# Standing spin waves between absorbing interfaces

The pinning rules for standing spin waves assume that the torque on each face of the film derives from a surface energy, so that the faces dissipate nothing. A film that loses spin angular momentum to neighbouring metal layers violates this assumption.

## Where the assumption enters

The film occupies $|z|\le d/2$. Its magnetisation is $M_s\mathbf m(z,t)$ with $|\mathbf m|=1$, and a field $H$ along the normal $\mathbf e_z$ saturates it. We use SI units, treat the dipolar field magnetostatically and take no bulk anisotropy. With exchange stiffness $A$, the energy per unit area is

$$E=\int_{-d/2}^{d/2}\left[A(\partial_z\mathbf m)^2-\mu_0M_sHm_z+\tfrac12\mu_0M_s^2m_z^2\right]dz+K_s\sum_{\rm faces}\sin^2\theta ,\tag{1}$$

where $\theta$ is measured from the static magnetisation, so $\sin^2\theta=1-m_z^2$. We take $K_s>0$ and $B_0=\mu_0(H-M_s)>0$.

Inside the film the Landau–Lifshitz–Gilbert equation holds, with $\gamma>0$ and a bulk damping constant $\alpha_b$ common to all modes:

$$\partial_t\mathbf m=-\gamma\,\mathbf m\times\left[\frac{2A}{M_s}\partial_z^2\mathbf m+\mu_0(H-M_sm_z)\,\mathbf e_z\right]+\alpha_b\,\mathbf m\times\partial_t\mathbf m .\tag{2}$$

To first order in $\psi=m_x+im_y$ this reads

$$(1-i\alpha_b)\,\partial_t\psi=i\gamma\left(B_0\psi-\frac{2A}{M_s}\partial_z^2\psi\right).$$

We write $\psi\propto e^{i\omega t}$, so that $\operatorname{Im}\omega>0$ means decay. The two faces are equal, so the modes are even, $\cos kz$, or odd, $\sin kz$. Both kinds obey

$$(1-i\alpha_b)\,\omega=\gamma B_0+\omega_d\,x^2,\qquad x=\frac{kd}{2},\qquad \omega_d=\frac{8\gamma A}{M_sd^2}.\tag{3}$$

A face carries no magnetic moment of its own, so the torques on it sum to zero. The assumption enters here: *all these torques are taken to come from the variation of* (1). With $\partial_\nu$ the outward normal derivative, the balance is

$$\mathbf m\times\left(A\,\partial_\nu\mathbf m-K_sm_z\mathbf e_z\right)=0,\tag{4}$$

which linearises to $A\,\partial_\nu\psi+K_s\psi=0$. Inserting the two kinds of mode gives

$$k\tan\frac{kd}{2}=\frac{K_s}{A}\quad\text{(even)},\qquad k\cot\frac{kd}{2}=-\frac{K_s}{A}\quad\text{(odd)}.\tag{5}$$

With the pinning parameter $p=\frac{K_sd}{2A}$ and an integer mode index $n$, the two rules combine into

$$x_n=\frac{n\pi}{2}+\arctan\frac{p}{x_n},\qquad n\ge0,\tag{6}$$

where the parity of the mode is that of $n$. As $p$ grows from zero to infinity, $k_nd$ moves from the free value $n\pi$ to the fully pinned value $(n+1)\pi$. Equation (5) contains neither $\omega$ nor $\alpha_b$. The wave numbers are therefore real, and by (3) all modes have the same ratio $\operatorname{Im}\omega/\operatorname{Re}\omega=\alpha_b$. We denote the undamped frequencies by $\omega_n=\gamma B_0+\omega_dx_n^2$.

## Dropping the assumption

Let each face touch a metal that absorbs the spin current it receives, and let the precession be slow compared with electronic relaxation. The spin-pumping law then adds a Gilbert term concentrated at each face. In the equation for $(M_s/\gamma)\,\partial_t\mathbf m$ this term is

$$\eta\,\delta(z\mp d/2)\;\mathbf m\times\partial_t\mathbf m,\qquad \eta=\frac{\hbar g}{4\pi}.$$

Here $g$ is the effective spin-mixing conductance per unit area, taken real, independent of frequency and equal at both faces. Integrating across a face replaces (4) by

$$\mathbf m\times\left(A\,\partial_\nu\mathbf m-K_sm_z\mathbf e_z+\tfrac12\eta\,\partial_t\mathbf m\right)=0.\tag{7}$$

Its linear form is

$$A\,\partial_\nu\psi+\left(K_s+\tfrac12 i\omega\eta\right)\psi=0 .$$

The rules (5) and (6) thus keep their form, with a complex pinning parameter that depends on frequency:

$$p\to p+i\epsilon,\qquad \epsilon=\frac{\omega\eta d}{4A}=\alpha_s\frac{\omega}{\omega_d},\qquad \alpha_s=\frac{2\gamma\eta}{M_sd}=\frac{\gamma\hbar g}{2\pi M_sd}.\tag{8}$$

Let $X_n(p)=x_n^2$ be the squared root of (6), continued to complex argument. The frequency then solves

$$(1-i\alpha_b)\,\omega=\gamma B_0+\omega_d\,X_n(p+i\epsilon).\tag{9}$$

## The first correction

We expand (9) for $|\epsilon|\ll1$ and $\alpha_b,\alpha_s\ll1$. Differentiating (6) gives

$$dx_n=\frac{x_n\,dp-p\,dx_n}{x_n^2+p^2},\qquad\text{so}\qquad \frac{dx_n}{dp}=\frac{x_n}{x_n^2+p^2+p}.$$

To first order the wave number acquires an imaginary part,

$$\frac{\delta k_n}{k_n}=\frac{i\epsilon_n}{x_n^2+p^2+p},\qquad \epsilon_n=\alpha_s\frac{\omega_n}{\omega_d},\tag{10}$$

provided $\epsilon_n\ll x_n^2+p^2+p$. The first-order change of $X_n$ is $i\epsilon w_n$, where

$$w_n=\frac{dX_n}{dp}=\frac{2x_n^2}{x_n^2+p^2+p}.\tag{11}$$

Since $\omega_d\epsilon=\alpha_s\omega$, this change can be moved to the left side of (9), which becomes $(1-i\alpha_n)\,\omega=\omega_n$ with

$$\boxed{\alpha_n=\alpha_b+w_n\,\alpha_s}\tag{12}$$

At first order $\omega=\omega_n(1+i\alpha_n)$. The resonance frequencies stay in place, and each mode gains a damping that depends on its index and on the pinning.

An energy balance identifies the weight $w_n$. For either parity, (5) gives $|\psi(d/2)|^2=x_n^2/(x_n^2+p^2)$ for a mode of unit amplitude. The thickness average is $\langle|\psi|^2\rangle=\tfrac12[1+p/(x_n^2+p^2)]$. Hence

$$w_n=\frac{|\psi(d/2)|^2}{\langle|\psi|^2\rangle}.\tag{13}$$

Expanding (1) to second order and integrating by parts gives the mode energy $E_n=M_s\omega_nd\,\langle|\psi|^2\rangle/2\gamma$. By (7), each face removes the power $\eta|\partial_t\mathbf m|^2=\eta\omega_n^2|\psi(d/2)|^2$ per unit area. The two faces together therefore drain the energy at the relative rate $2\omega_nw_n\alpha_s$. This is twice the interface contribution to the amplitude decay rate, in agreement with (12).

Equation (11) shows that $w_n$ increases with $n$ and stays below two. Its limits are as follows.

- For $p\to0$ the lowest mode becomes uniform, with $x_0^2\simeq p$ and $w_0\to1$. Thus $\alpha_s$ is the interface damping of uniform precession.
- For $p\to0$ and $n\ge1$, $w_n\to2$. These modes have antinodes at the faces, where $|\psi|^2$ is twice its average.
- For $p\to\infty$ at fixed $n$, $w_n\simeq(n+1)^2\pi^2/2p^2$. Pinning suppresses the motion of the faces, and with it the pumping.

Compared with uniform precession, whose weight is one, the lowest mode always gains less damping from the interfaces, while the higher modes gain more at weak pinning and less at strong pinning. The plot shows $w_n$ from (6) and (11) against $p$ for the four lowest modes: the higher the index, the stronger the pinning needed to suppress the weight. The vertical line marks $p$ = 0.833, the value for the cobalt film modelled below.

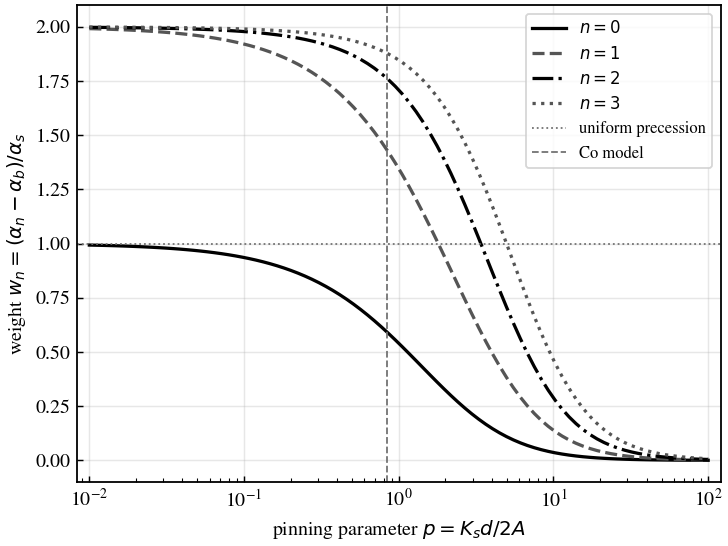

## The frequency shift

The next term in the expansion of $X_n$ is $-\tfrac12\epsilon^2w_n'$. Differentiating (11), with $dX_n/dp=w_n$, gives

$$w_n'=\frac{dw_n}{dp}=\frac{w_n(1-w_n-2p)}{x_n^2+p^2+p}.$$

At this order $\epsilon$ may be replaced by $\epsilon_n$ in the new term, so that $(1-i\alpha_n)\,\omega=\omega_n-\tfrac12\omega_d\epsilon_n^2w_n'$. The second-order contribution to $\omega$ is real. Including the part due to bulk damping, the relative shift is

$$s_n=\frac{\operatorname{Re}\omega-\omega_n}{\omega_n}=-\alpha_n^2-\tfrac12\alpha_s\epsilon_nw_n' .\tag{14}$$

The next correction to the damping (12) is consequently of third order.

## Size for cobalt between platinum layers

We model a Co film of thickness 50 nm between two Pt layers, at $B_0$ = 0.5 T. The compiled spin moment of hcp Co, 1.57 $\mu_B$ per atom (Fu 2018), and an assumed atom density of 9 × 10²⁸ m$^{-3}$ give $M_s$ = 1.31 × 10⁶ A/m. The following parameters are also assumed, so the results below are those of the model:

- exchange stiffness $A$ = 3 × 10⁻¹¹ J/m;
- surface anisotropy $K_s$ = 10⁻³ J/m$^2$;
- mixing conductance $g$ = 40 nm$^{-2}$;
- bulk damping $\alpha_b$ = 0.005;
- Landé factor $\hbar\gamma/\mu_B$ = 2.

They give $p$ = 0.833, $\omega_d/2\pi$ = 2.05 GHz and $\alpha_s$ = 0.00180. Equations (6), (11), (12) and (14) then yield the four lowest modes.

| $n$ | $k_nd/\pi$ | $\omega_n/2\pi$ (GHz) | $\epsilon_n$ | $w_n$ | $\alpha_n$ | $s_n$ |
|---|---|---|---|---|---|---|
| 0 | 0.512 | 15.3 | 0.0135 | 0.594 | 0.00607 | −3.3 × 10⁻⁵ |
| 1 | 1.25 | 22.0 | 0.0193 | 1.44 | 0.00759 | −4.8 × 10⁻⁵ |
| 2 | 2.15 | 37.5 | 0.0329 | 1.76 | 0.00818 | −5.7 × 10⁻⁵ |
| 3 | 3.11 | 62.9 | 0.0552 | 1.88 | 0.00839 | −6.1 × 10⁻⁵ |

The largest of the four values of $\epsilon_n$ is 0.0552. Solving the complex equation (9) numerically, without expansion, gives ratios $\operatorname{Im}\omega/\operatorname{Re}\omega$ that differ from (12) by a relative amount of at most about 3 × 10⁻⁵ for these modes.

For the lowest mode, (10) gives $|\delta k_0|/k_0$ = 0.00619, and the largest of the four relative frequency shifts has magnitude 6.1 × 10⁻⁵. The damping changes far more: the interfaces raise it above $\alpha_b$ by 21% for $n=0$ and by 68% for $n=3$. The amplitude decay time $1/\alpha_0\omega_0$ of the lowest mode is 1.71 ns, compared with 2.08 ns for lossless faces.

Pinning also affects the value of $g$ inferred from the damping. Treating the lowest mode as uniform, with $w_0=1$, would return 59% of the model's conductance. The difference between two modes eliminates the bulk damping,

$$\alpha_1-\alpha_0=(w_1-w_0)\,\frac{\gamma\hbar g}{2\pi M_sd},$$

and equals 0.00152 here. The weights $w_n$ follow from the lossless rules (5), so this difference determines $g$ once $p$, $\gamma$ and $M_sd$ are known.